Preferential sputtering: how an altered layer approaches its steady composition

1. Model

A thick, homogeneous target consists of atoms A and B. The bulk atomic fraction of A is c_b, with 0 < c_b < 1. The fluence F is the number of ions received per unit area. Premises:

(a) The ions alter a surface layer of constant depth d, measured from the moving surface. Below it the composition is that of the bulk.

(b) The layer is well mixed: one fraction c(F) of A holds throughout it, with c(0) = c_b.

(c) The atomic density n is constant and the same in layer and bulk. The layer therefore holds nd atoms per unit area.

(d) One ion ejects on average Y_A c atoms of A and Y_B(1 − c) atoms of B. The component yields Y_A and Y_B are positive and independent of c and F.

(e) No atoms diffuse or segregate across the lower boundary of the layer. Ejected atoms do not return, and the ions are not retained.

By (d), the total yield is

Y(c) = Y_A c + Y_B(1 − c).   (1)

Wanted: c(F), its steady value, and the fluence constant of the approach.

2. A wrong attempt

The argument of this section is wrong, and so are its results (W1) to (W3).

The layer holds ndc atoms of A per unit area. A fluence dF ejects Y_A c dF of them. Equate the change of content to this loss:

nd dc/dF = −Y_A c.   (W1, wrong)

Integrate from c(0) = c_b, and label the result w:

c_w(F) = c_b exp(−F/F_w),   (W2, wrong)

F_w = nd/Y_A,   c_w → 0 as F → ∞.   (W3, wrong)

The attempt claims that the layer loses all its A, at a rate that depends on neither Y_B nor c_b.

3. Symptoms

Equal yields. Put Y_A = Y_B. By (d) the ejected atoms then have the composition of the layer. Nothing is removed preferentially, so c must stay at c_b. Yet (W2) still falls to zero.

Sum of the fractions. The same reasoning applied to B gives the fraction (1 − c_b) exp(−Y_B F/(nd)). The two fractions add up to

S(F) = c_b exp(−Y_A F/(nd)) + (1 − c_b) exp(−Y_B F/(nd)).   (2)

They must add up to 1. But S < 1 for every F > 0, and S → 0. The layer empties, against premise (c).

Total removal. According to (W2), the number of A atoms ejected per unit area over an unlimited bombardment is

∫₀^∞ Y_A c_w dF = nd c_b.

This is the initial content of the layer. A target of any thickness would stop sputtering after giving up a depth d of material.

Dividing by S is no cure. It gives

c_w/S = 1/{1 + [(1 − c_b)/c_b] exp[(Y_A − Y_B)F/(nd)]}.

This expression passes the first two checks, but for Y_A > Y_B it still tends to zero. A surface of pure B ejects no A, so it cannot steadily consume a bulk that contains A.

4. The faulty line

The fault is in (W1); the integration that follows is correct. (W1) treats the layer as a fixed stock of atoms. The layer is in fact a window of depth d that travels into the solid.

A fluence dF removes Y(c) dF atoms per unit area. At constant density the surface recedes by dz, where z is the eroded depth, counted positive into the target:

n dz = Y(c) dF.   (3)

Since d is constant, the lower boundary advances by the same dz. It takes in n dz bulk atoms per unit area, and a fraction c_b of them are A. The term missing from (W1) is this feed, +c_b Y(c). It is of first order in dF, like the loss, so taking smaller fluence steps does not remove it.

5. Mended derivation

Balance for A, feed minus loss:

nd dc/dF = c_b Y(c) − Y_A c.   (4)

Balance for B:

nd d(1 − c)/dF = (1 − c_b)Y(c) − Y_B(1 − c).

By (1) the two right sides add up to zero. The layer keeps its nd atoms.

Insert (1) in (4):

nd dc/dF = Y_B c_b(1 − c) − Y_A(1 − c_b)c.   (5)

The first term counts ejected B atoms that are replaced by A. The second counts ejected A atoms that are replaced by B. Replacement by the same species leaves c unchanged.

Collect the terms in c and define

D = Y_A(1 − c_b) + Y_B c_b.   (6)

Each yield is weighted by the bulk fraction of the other species, and D > 0. Equation (5) becomes linear with constant coefficients:

nd dc/dF = Y_B c_b − Dc.

The right side vanishes at the steady fraction

c_s = Y_B c_b/D.   (7)

The deviation from it obeys nd d(c − c_s)/dF = −D(c − c_s). With c(0) = c_b, and under premises (a) to (e),

c(F) = c_s + (c_b − c_s) exp(−F/F₀),   (8)

F₀ = nd/[Y_A(1 − c_b) + Y_B c_b].   (9)

At a constant current density j of singly charged ions, F = jt/e, with t the time and e the elementary charge. The time constant is τ = eF₀/j.

6. Checks and consequences

The amplitude in (8) is

c_b − c_s = c_b(1 − c_b)(Y_A − Y_B)/D.   (10)

It vanishes for equal yields, as required. For unequal yields the layer is depleted in the species of higher yield, but c_s stays between 0 and 1:

c_s/(1 − c_s) = (Y_B/Y_A) c_b/(1 − c_b).   (11)

In the steady state the total yield is Y_s = Y(c_s) = Y_A Y_B/D, and Y_A c_s/Y_s = c_b. The ejected atoms have the bulk composition: the shift of the layer composition offsets the difference of the yields.

Insert (8) in (3) and integrate from z(0) = 0:

z(F) = {Y_s F + (Y_A − Y_B)(c_b − c_s)F₀[1 − exp(−F/F₀)]}/n.   (12)

The eroded depth grows without bound. Integrating (4) with the help of (3) gives the number of A atoms ejected per unit area:

∫₀^F Y_A c dF′ = c_b nz + nd(c_b − c).   (13)

This is the A content of the eroded depth plus the deficit of the layer. All three symptoms are gone.

7. Size of the error: TiO₂ under 1 keV Ne⁺

Take A = O and B = Ti, so c_b = 2/3. The tetragonal cell of the rutile structure contains two formula units, or six atoms. Its lattice constants are a_L = 4.59308 Å and c_L = 2.95889 Å (compiled values, Burdett 1987). Hence

n = 6/(a_L² c_L) = 9.61 × 10²² cm⁻³.

Assumed model parameters for this ion and energy: d = 2 nm, Y_A = 1.2 for oxygen and Y_B = 0.8 for titanium. The assumed ion current density is j = 10 A/m². The results below rest on these values and belong to the model.

The layer holds nd = 1.92 × 10¹⁶ atoms per cm², and D = 0.933.

Fluence constant. The mended value is F₀ = 2.06 × 10¹⁶ cm⁻², or τ = 3.30 s. The wrong value is F_w = 1.60 × 10¹⁶ cm⁻², or 2.57 s. Their ratio does not depend on n or d:

F_w/F₀ = D/Y_A = 1 − c_b(1 − Y_B/Y_A) = 0.778.

The wrong constant is too small by 22 %. For equal yields the ratio would be 1 although (W2) would still be wrong, so a correct fluence constant does not prove a correct balance.

Steady composition. The mended oxygen fraction is c_s = 0.571. The O/Ti ratio of the layer falls from 2 to 1.33, and the steady total yield is Y_s = 1.03 atoms per ion. The wrong attempt predicts a layer without oxygen. It gives a total drop in c of 2/3 in place of 0.0952, too large by a factor of 7.0.

Initial rate. At F = 0 each ion ejects Y_A c_b = 0.800 oxygen atoms, while the recession feeds in c_b Y(c_b) = 0.711. The omitted term is thus 89 % of the retained one at the start, and equal to it in the steady state. The wrong initial slope is too steep by the factor

Y_A/[(1 − c_b)(Y_A − Y_B)] = 9.0.

Course of the transient, from (8), (W2), (2) and (12):

F (cm⁻²) | c, mended | c_w, wrong | S, wrong | z (nm), mended
1.0 × 10¹⁶ | 0.630 | 0.357 | 0.577 | 1.10
2.0 × 10¹⁶ | 0.607 | 0.191 | 0.336 | 2.19
5.0 × 10¹⁶ | 0.580 | 0.029 | 0.071 | 5.42
1.0 × 10¹⁷ | 0.572 | 0.001 | 0.006 | 10.8

At F = F₀ the surface has receded by 2.26 nm, which is 1.13 times the layer depth. Within one fluence constant, the bulk has therefore fed more atoms into the model layer than the layer holds. The wrong attempt leaves all of them out.

The fluence F runs from 0 to 1.0 × 10¹⁷ cm⁻² in the plot, which compares (8) with (W2) and (2) for the TiO₂ model at fixed c_b = 2/3, d = 2 nm, Y_A = 1.2 and Y_B = 0.8. The mended oxygen fraction c levels off at c_s = 0.571 within a few F₀, while the wrong fraction c_w falls toward zero. The wrong sum S, which should stay at 1, decays as well: without the feed from the bulk, the layer empties.

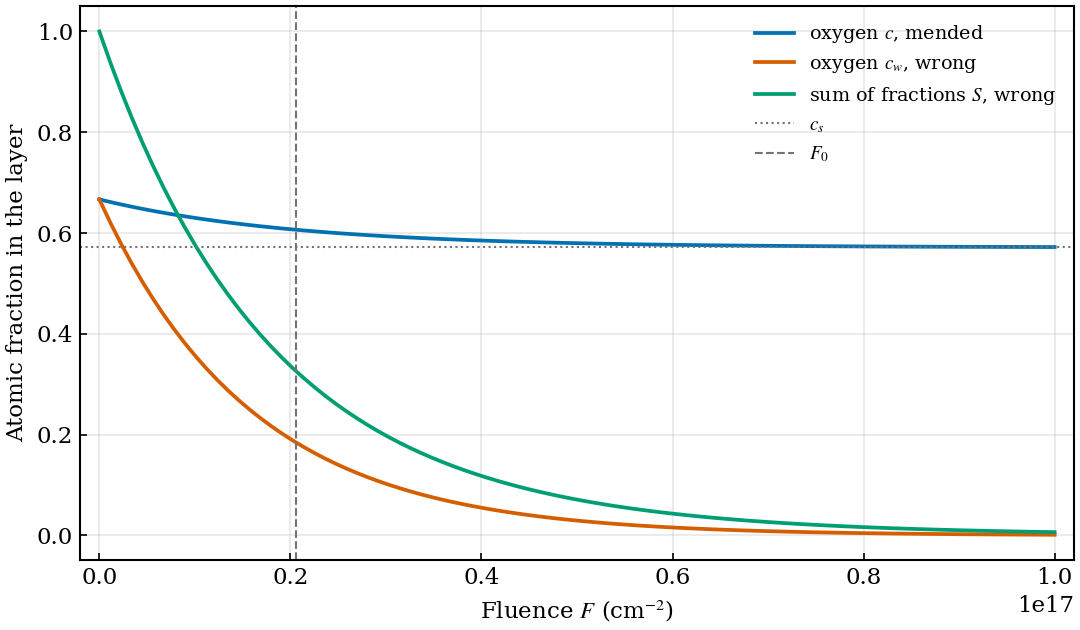

